# Row locality needed to saturate a DRAM data bus

## The model

A DRAM rank consists of $B$ banks that share one data bus. An activation opens a row in one bank, $n$ reads fetch data from that row, and a precharge closes it. The integer $n$, the same for every activation, measures row locality. After a fixed latency, each read occupies the bus for one burst of duration $t_B$. The utilisation $U$ is the long-run fraction of time that the bus carries data under the best allowed schedule.

Activations are spread evenly over the banks. Requests wait in unlimited number and may be reordered, and commands can be issued at any instant. The model has no writes and no refresh, and its constraints are the minimum intervals below. The numerical setting is a DDR4-3200 bus with 16 banks and bursts of 2.5 ns. The other six times are assumed, so the numerical results belong to this model.

| Interval | Symbol | Minimum (ns) |
|---|---|---|
| Read to read, any banks | $t_B$ | 2.5 |
| Activation to activation, any banks | $t_{RRD}$ | 5 |
| Activation to the fourth activation after it | $t_{FAW}$ | 25 |
| Activation to activation, same bank | $t_{RC}$ | 45 |
| Activation to first read of the row | $t_{RCD}$ | 15 |
| Last read of the row to precharge | $t_{RTP}$ | 7.5 |
| Precharge to activation, same bank | $t_{RP}$ | 15 |

## Dimensional analysis

> **Predict.** All seven times are doubled. What happens to $U$?

Stretching the time axis maps allowed schedules onto allowed schedules and preserves the busy fraction. Hence $U$ is unchanged: it depends on $n$, $B$ and six ratios of times.

The last three intervals occur in series. From one activation to its next, a bank needs at least

$$t_{RCD}+(n-1)t_B+t_{RTP}+t_{RP}=nt_B+t_0,$$

where $t_0=t_S-t_B$ and $t_S=t_{RCD}+t_{RTP}+t_{RP}$. We take $t_0>0$; in the setting it is 35 ns.

## The shortest activation period

> **Predict.** A long run of $N$ activations lasts a time $NT$. Which lower bounds does the mean period $T$ obey?

Up to end terms that stay bounded as $N$ grows, the run must contain $Nn$ bursts, $N$ gaps of $t_{RRD}$ and $N/4$ windows of $t_{FAW}$. Each bank must also complete $N/B$ cycles, each lasting at least $t_{RC}$ and at least $nt_B+t_0$. Dividing by $N$ and letting $N\to\infty$ shows that $T$ cannot be less than

$$T=\max\left(nt_B,\;t_A,\;\frac{t_{RC}}{B},\;\frac{nt_B+t_0}{B}\right),\qquad t_A=\max\left(t_{RRD},\frac{t_{FAW}}{4}\right).\tag{1}$$

This period can be reached. Issue activation $k$ at time $kT$ to bank $k \bmod B$, its reads at $kT+t_{RCD}+jt_B$ for $j=0,\dots,n-1$, and its precharge at $(k+B)T-t_{RP}$. The first entry of (1) keeps bursts from overlapping, the second satisfies $t_{RRD}$ and $t_{FAW}$, and the third satisfies $t_{RC}$. The fourth leaves at least $t_{RTP}$ between the last read and the precharge.

Since $U=nt_B/T$, the six ratios collapse into three:

$$U=\min\left(1,\;\frac na,\;\frac{Bn}{r},\;\frac{Bn}{n+d}\right),\qquad a=\frac{t_A}{t_B},\quad r=\frac{t_{RC}}{t_B},\quad d=\frac{t_0}{t_B}.\tag{2}$$

In the setting, $a$ = 2.50, $r$ = 18 and $d$ = 14.

## The saturation threshold

> **Predict.** With two banks, is $nt_B=t_{RC}/2$ enough to fill the bus?

In the setting this choice means $n$ = 9, and (2) gives $U$ = 0.783. The last entry of (2) is responsible: it reaches 1 when $(B-1)n\ge d$, that is, when the bursts of the other $B-1$ banks cover one bank's overhead $t_0$. For $B\ge2$, full bus use is therefore equivalent to

$$\boxed{\,nt_B\ge t_*=\max\left(\frac{t_{RC}}{B},\;t_{RRD},\;\frac{t_{FAW}}{4},\;\frac{t_0}{B-1}\right)}\tag{3}$$

With 16 banks the four entries are 2.81, 5, 6.25 and 2.33 ns. The four-activation window sets the threshold $n_*=t_*/t_B$ = 2.50, so 3 bursts per activation saturate the bus.

## Small and large locality

> **Predict.** Does $U$ rise in proportion to $n$ all the way to saturation?

Treat $n$ as continuous and put $m=\max(a,r/B)$, so that $T/t_B=\max[n,m,(n+d)/B]$. The third entry overtakes $m$ at $n_c=Bm-d$. For $B\ge2$ there are two cases.

**If $m\ge d/(B-1)$,** then $n_c\ge m=n_*$, and saturation comes first. Below it,

$$U=\frac nm=\frac{nt_B}{\max(t_{RC}/B,\;t_{RRD},\;t_{FAW}/4)},$$

with no correction term. A fractional shortfall $\delta$, defined by $n=n_*(1-\delta)$, costs $1-U=\delta$. The setting with 16 banks is in this case.

**If $m<d/(B-1)$,** the linear law holds up to $n_c$, and $U=Bn/(n+d)$ holds from there to $n_*=d/(B-1)$. On this curved branch $n+d=n_*(B-\delta)$, so

$$1-U=\frac{(B-1)\delta}{B-\delta}=\left(1-\frac1B\right)\delta\left(1+\frac{\delta}{B}+\dots\right).$$

With two banks and the same timings, the branch runs from $n$ = 4.0 to $n$ = 14.

A single bank has no other bank to cover its overhead. For $n\ge n_c$ its utilisation is $n/(n+d)$, and for $n>d$ this expands as

$$U=1-\frac dn+\frac{d^2}{n^2}-\dots$$

No finite $n$ saturates the bus. With the assumed timings, one bank reaches $U=1/2$ at $n=d$, and $U$ = 0.9 requires $n=dU/(1-U)$ = 126.

The plot below shows $U$ from (2) against continuous $n$ for one, two, four and 16 banks, with $a$ = 2.50, $r$ = 18 and $d$ = 14 held fixed. With 16 banks, $U$ rises in proportion to $n$ until the bus saturates at $n_*$ = 2.50, while four banks need $n_*$ = 4.67. The two-bank curve bends at $n_c$ = 4.0 and reaches 1 only at $n_*$ = 14, and the single-bank curve stays below 1 throughout.

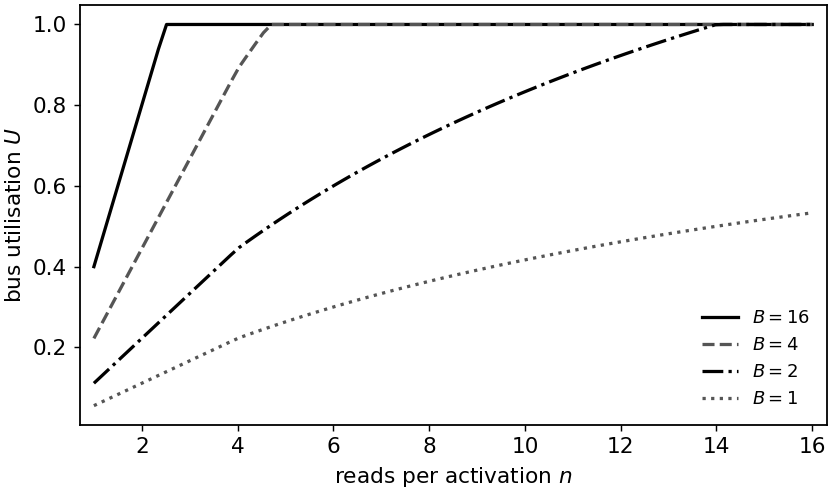

## Few and many banks

> **Predict.** Does doubling the number of banks halve the locality required?

The threshold is $n_*=\max[d/(B-1),\,r/B,\,a]$. For $r>d$, the first two entries cross at $B_1=r/(r-d)$, and the last two cross at $B_2=r/a$. If $a<r-d$, then $B_1<B_2$ and there are up to three regimes:

- For $2\le B<B_1$, the overhead rules: $n_*=d/(B-1)=(d/B)(1+1/B+\dots)$.
- For $B_1\le B<B_2$, the row cycle rules: $n_*=r/B$.
- For $B\ge B_2$, the activation rate of the rank rules: $n_*=a$, independent of $B$.

If $a\ge r-d$, the middle regime disappears and the other two meet at $B=1+d/a$.

The setting has three regimes, with $B_1$ = 4.50 and $B_2$ = 7.20. Doubling its 16 banks leaves the threshold unchanged. Equations (2) and (3) give:

| $B$ | $n_*$ | $U$ at $n=1$ | $U$ at $n=2$ | $U$ at $n=3$ | $U$ at $n=8$ |
|---|---|---|---|---|---|
| 2 | 14 | 0.111 | 0.222 | 0.333 | 0.727 |
| 4 | 4.67 | 0.222 | 0.444 | 0.667 | 1 |
| 6 | 3 | 0.333 | 0.667 | 1 | 1 |
| 16 | 2.50 | 0.400 | 0.800 | 1 | 1 |

## Short and long timing intervals

> **Predict.** Which interval is worth shortening in the setting, and how far?

By (3), an interval has no effect on $t_*$ while its entry lies below the maximum, and $t_*$ equals that entry once it is the largest. Shortening $t_{FAW}$ thus helps down to $4t_{RRD}$ = 20 ns, where $n_*$ settles at 2. In the other direction, $t_{RC}$ can grow to $Bt_A$ = 100 ns, or $t_0$ to $(B-1)t_A$ = 93.75 ns, before the threshold moves.

## Fast and slow buses

> **Predict.** The burst duration is halved while the other six times stay fixed. Does traffic with $n=1$ run faster?

The throughput in bursts per unit time is $\Phi=n/T$. The last entry of (1) equals $[t_S+(n-1)t_B]/B$, so

$$\lim_{t_B\to0}\Phi=\frac{n}{T_0},\qquad T_0=\max\left(t_A,\frac{t_{RC}}{B},\frac{t_S}{B}\right).$$

If $t_S/B<T_0$, the throughput equals this limit for all sufficiently short bursts. If $t_S/B=T_0$, it approaches the limit as

$$\Phi=\frac{nB}{t_S}\left[1-\frac{(n-1)t_B}{t_S}+\dots\right].$$

For $n=1$, equation (1) reads $T=\max(t_B,T_0)$. A slow bus with $t_B\ge T_0$ is therefore saturated without any row reuse, and a faster bus delivers one burst per $T_0$. In the setting this crossover is $T_0$ = 6.25 ns. Halving $t_B$ leaves the throughput at $n=1$ unchanged, lowers $U$ from 0.400 to 0.200, and raises $n_*$ to 5.

Finally, a bus of peak bandwidth $W$ carries $Wt_B$ bytes per burst, so (3) requires at least $Wt_*$ bytes per activation. At 3200 million transfers per second and an assumed width of 8 bytes, $W$ is 25.6 bytes per nanosecond and $Wt_*$ is 160 bytes. Doubling the transfer rate, which halves $t_B$, leaves $t_*=t_{FAW}/4$ in this setting and raises the requirement to 320 bytes per activation.